\section{Response of ion-energy selectivity to changed thresholds and energies}

Oxygen-modified graphite (film 1) and SiO$_2$ (film 2) face the same flux of Ar$^+$ ions at normal incidence. The yield $Y_1$ counts carbon atoms removed per ion, and $Y_2$ counts SiO$_2$ formula units removed per ion. The oxygen coverage of the graphite is held constant during the exposure, so that both yields are constant in time. Ions are the sole cause of removal in the model, and each film has a threshold energy $E_i$, with $E_1<E_2$:
\begin{equation}
Y_i(E)=
\begin{cases}
0, & E\le E_i,\\
A_i\left(\sqrt{E}-\sqrt{E_i}\right), & E>E_i,
\end{cases}
\qquad A_i>0 .
\label{eq:yield}
\end{equation}
The selectivity is $S=Y_1/Y_2$. It is called infinite where $Y_1>0$ and $Y_2=0$, and it is undefined where both yields vanish.

Root energies shorten the algebra. With the reference energy $E_0=1$~eV, let
\begin{equation}
u=\sqrt{E/E_0},\qquad u_i=\sqrt{E_i/E_0},\qquad b_i=A_i\sqrt{E_0},
\end{equation}
so that $Y_i=b_i(u-u_i)$ above threshold. The differences $u-u_1$ and $u-u_2$ are called the excesses of the two films.

\subsection{The window and the decline above it}

For $E_1<E\le E_2$, Eq.~\eqref{eq:yield} gives $Y_1>0$ and $Y_2=0$: graphite is removed and SiO$_2$ is not. This interval is the selective window. For $E>E_2$ both films are removed, and
\begin{equation}
S=\frac{b_1}{b_2}\,\frac{u-u_1}{u-u_2}
=\frac{b_1}{b_2}\left(1+\frac{u_2-u_1}{u-u_2}\right).
\label{eq:S}
\end{equation}
The second form shows the whole course of $S$. Because $u_2>u_1$, the fraction in the bracket is positive and falls as $u$ grows. It diverges as $u\to u_2$ from above and vanishes as $u\to\infty$. The selectivity therefore decreases monotonically from infinity at the upper edge of the window towards $b_1/b_2=A_1/A_2$, which it approaches from above.

\subsection{The question}

The model has assumed thresholds $E_1=$ 25~eV and $E_2=$ 50~eV, and assumed prefactors $b_1=$ 0.05 and $b_2=$ 0.02. The baseline ion energy is 100~eV, above the window. One quantity at a time is now changed by one fifth of its baseline value, while the others stay fixed:
\begin{enumerate}
\item[(a)] the ion energy is lowered to 80~eV;
\item[(b)] a weaker oxygen modification raises $E_1$ to an assumed 30~eV;
\item[(c)] a changed SiO$_2$ surface has its threshold $E_2$ lowered to an assumed 40~eV;
\item[(d)] the SiO$_2$ prefactor $b_2$ is raised to an assumed 0.024.
\end{enumerate}
In which direction does $S$ move in each case, and by what factor? Which change has the largest effect? What becomes of the answers if the process starts inside the window, and what does a spread of ion energies do?

\subsection{Reasoning: signs and ranking}

\textbf{(a) Lower ion energy.} Both excesses shrink by the same amount. The SiO$_2$ excess is the smaller one, so it loses the larger fraction of its value. Hence $Y_2$ falls by a larger factor than $Y_1$, and $S$ rises.

\textbf{(b) Higher graphite threshold.} The excess of film 1 shrinks and that of film 2 is untouched. $S$ falls.

\textbf{(c) Lower SiO$_2$ threshold.} The excess of film 2 grows and that of film 1 is untouched. $S$ falls.

\textbf{(d) Higher SiO$_2$ prefactor.} $Y_2$ grows in proportion to $b_2$, so $S$ falls as $1/b_2$. The edges of the window do not contain $b_2$ and stay where they are.

The sizes follow from the logarithmic sensitivities, which give the relative change of $S$ per small relative change of an energy. Since $\mathrm{d}\ln E=2\,\mathrm{d}\ln u$, differentiation of Eq.~\eqref{eq:S} yields
\begin{align}
\kappa&=\frac{\partial\ln S}{\partial\ln E}
=-\frac{u\,(u_2-u_1)}{2(u-u_1)(u-u_2)},\label{eq:k}\\
\kappa_1&=\frac{\partial\ln S}{\partial\ln E_1}
=-\frac{u_1}{2(u-u_1)},\label{eq:k1}\\
\kappa_2&=\frac{\partial\ln S}{\partial\ln E_2}
=\frac{u_2}{2(u-u_2)}.\label{eq:k2}
\end{align}
They obey a sum rule. Multiplying all three energies by one common factor multiplies both excesses by the same number and leaves $S$ unchanged, so
\begin{equation}
\kappa+\kappa_1+\kappa_2=0 .
\label{eq:sum}
\end{equation}
For $u>u_2>u_1>0$ the first two terms are negative and the third is positive. Therefore $\kappa_2=|\kappa|+|\kappa_1|$: for small equal relative changes, the SiO$_2$ threshold acts more strongly than the ion energy or the graphite threshold. This ranking holds at every energy above the window.

\subsection{Calculation: sizes}

At the baseline, Eq.~\eqref{eq:S} gives $S=$ 4.27, and the high-energy limit is $b_1/b_2=$ 2.50. The sensitivities are $\kappa=-$0.707, $\kappa_1=-$0.500 and $\kappa_2=$ 1.21. If a sensitivity is treated as constant over the change, the estimated factor in $S$ is a power of the parameter ratio, for example $(E'/E)^{\kappa}$ in case (a), where $E'$ is the new energy. The full factors follow from Eq.~\eqref{eq:S} without that approximation:
\begin{equation}
\begin{aligned}
\text{(a)}\quad \frac{S'}{S}&=\frac{(u'-u_1)(u-u_2)}{(u'-u_2)(u-u_1)}, &
\text{(b)}\quad \frac{S'}{S}&=\frac{u-u_1'}{u-u_1},\\
\text{(c)}\quad \frac{S'}{S}&=\frac{u-u_2}{u-u_2'}, &
\text{(d)}\quad \frac{S'}{S}&=\frac{b_2}{b_2'} .
\end{aligned}
\label{eq:factors}
\end{equation}
Primes mark changed values.

The selectivity also fixes the SiO$_2$ loss that accompanies the removal of one graphite layer. A graphite layer is a honeycomb with two atoms in a hexagonal cell of edge $a$ and area $\sqrt3\,a^2/2$. Its areal density $n$, and the number $N_2$ of SiO$_2$ units lost per area while $n$ carbon atoms per area are removed, are
\begin{equation}
n=\frac{4}{\sqrt3\,a^2},\qquad N_2=\frac{n}{S}.
\label{eq:loss}
\end{equation}
With $a=$ 2.461~\AA\ at 300~K (compiled value, Wikipedia), $n=$ 38.1~nm$^{-2}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & Estimated $S'/S$ & Full $S'/S$ & $S$ & $N_2$ (nm$^{-2}$)\\
\hline
Baseline & 1 & 1 & 4.27 & 8.93\\
(a) lower $E$ & 1.17 & 1.23 & 5.26 & 7.24\\
(b) higher $E_1$ & 0.913 & 0.905 & 3.86 & 9.88\\
(c) lower $E_2$ & 0.764 & 0.797 & 3.40 & 11.2\\
(d) higher $b_2$ & 0.833 & 0.833 & 3.56 & 10.7\\
\hline
\end{tabular}
\end{center}

All four signs agree with the reasoning, and case (c) changes $S$ by the largest factor. The differences between the two columns of factors have definite signs too:
\begin{itemize}
\item In (a), $|\kappa|$ grows as the energy approaches the window, because $u/[(u-u_1)(u-u_2)]$ decreases with $u$. The full rise exceeds the estimate.
\item In (b), $|\kappa_1|$ grows with $u_1$. The full fall exceeds the estimate.
\item In (c), $\kappa_2$ shrinks as $u_2$ is lowered. The full fall is smaller than the estimate.
\end{itemize}
In (d) the two columns coincide, since $S$ is an exact power of $b_2$.

The selectivity with the baseline parameters, $E_1=$ 25~eV, $E_2=$ 50~eV, $b_1=$ 0.05 and $b_2=$ 0.02, is compared with that of cases (b), (c) and (d) as the ion energy varies above the window, with one parameter changed in each case. Case (a) is the rise along the baseline curve from 100~eV to 80~eV. At the baseline energy the lower $E_2$ gives the smallest $S$, but its curve crosses that of the higher $b_2$ at a somewhat higher energy, beyond which the change of $b_2$ lowers $S$ the most.

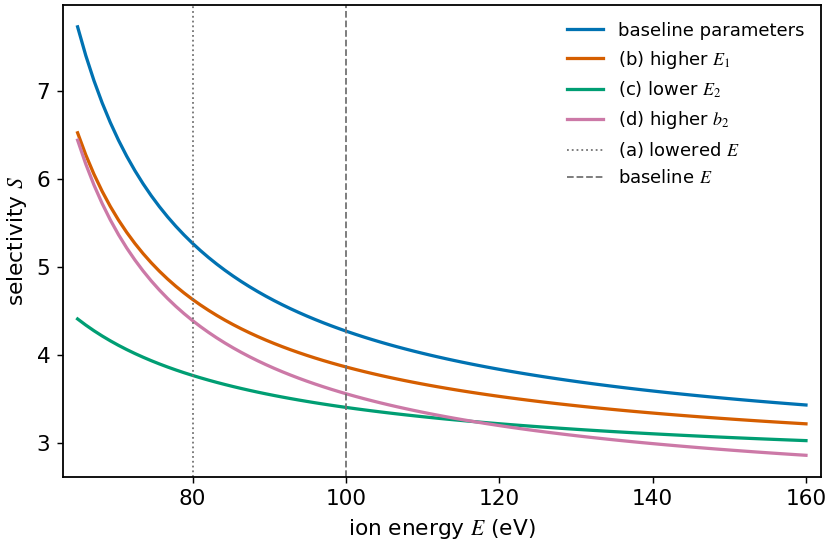

\subsection{The same changes from inside the window}

Let the ion energy now be 45~eV, which lies between the original thresholds. SiO$_2$ is not removed, and $S$ is infinite. The price is a lower graphite yield: $Y_1$ is 0.0854 instead of 0.250 at the baseline. The ion fluence needed for one graphite layer is $n/Y_1$, so it rises by a factor of 2.93.

Raising $E_1$ as in (b) leaves $S$ infinite, because the new threshold is still below the ion energy. The effect appears in the yield, which drops to 0.0615. Raising $b_2$ as in (d) changes neither $Y_1$ nor $S$, since $b_2$ multiplies zero.

Lowering $E_2$ as in (c) has a different consequence. The new SiO$_2$ threshold lies below the ion energy, so the process has left the window although its energy was not touched. Equation~\eqref{eq:S} now applies with the new $u_2$, and the selectivity drops from infinity to 11.1. Thus inside the window a change acts on $S$ if it carries a window edge across the ion energy.

\subsection{A spread of ion energies}

Finally, replace the single energy by a uniform distribution between $E-w$ and $E+w$, with an assumed half-width $w=$ 10~eV. The mean energy $E$ is kept, and $S$ becomes the ratio of the averaged yields. Write $\omega=w/E_0$ and $u_\pm=\sqrt{(E\pm w)/E_0}$.

\textbf{Reasoning.} With the mean energy inside the window, ions above $E_2$ appear once $w>E_2-E$, here once $w$ exceeds 5~eV. They remove SiO$_2$, and ions below $E_2$ cannot compensate this with a negative yield. The selectivity must fall from infinity to a finite value.

With all ions above $E_2$ the sign is reversed. Both yields are then linear in the root energy, so $S$ follows from Eq.~\eqref{eq:S} with $u$ replaced by its average $\bar u$. The square root is strictly concave, so Jensen's inequality gives $\bar u<u$. A spread acts like a lower single energy, and $S$ rises.

\textbf{Calculation.} The average root energy is
\begin{equation}
\bar u=\frac{1}{2\omega}\int_{u_-^2}^{u_+^2}\sqrt{x}\,\mathrm{d}x
=\frac{u_+^3-u_-^3}{3\omega}.
\label{eq:ubar}
\end{equation}
For a mean energy in the window, with $E-w>E_1$ and $E+w>E_2$, every ion removes graphite, while SiO$_2$ responds to the upper part of the distribution:
\begin{align}
\langle Y_1\rangle&=b_1(\bar u-u_1),\\
\langle Y_2\rangle&=\frac{b_2}{2\omega}\int_{u_2^2}^{u_+^2}\left(\sqrt{x}-u_2\right)\mathrm{d}x
=\frac{b_2\,(u_+-u_2)^2(2u_++u_2)}{6\omega}.
\label{eq:y2avg}
\end{align}
The factor $(u_+-u_2)^2$ makes the SiO$_2$ loss start quadratically in the overlap of the distribution with the region above $E_2$.

At the mean energy of 45~eV and the original thresholds, a thousand ions remove on average 84.7 carbon atoms from the graphite and 0.870 formula units from the SiO$_2$. The selectivity has fallen from infinity to 97.4, and one graphite layer now costs 0.391~nm$^{-2}$ of SiO$_2$ units. At the baseline mean energy of 100~eV the same spread raises $S$ by 0.059\,\%. The same change of condition thus lowers the selectivity from inside the window and raises it when the whole distribution lies above the window.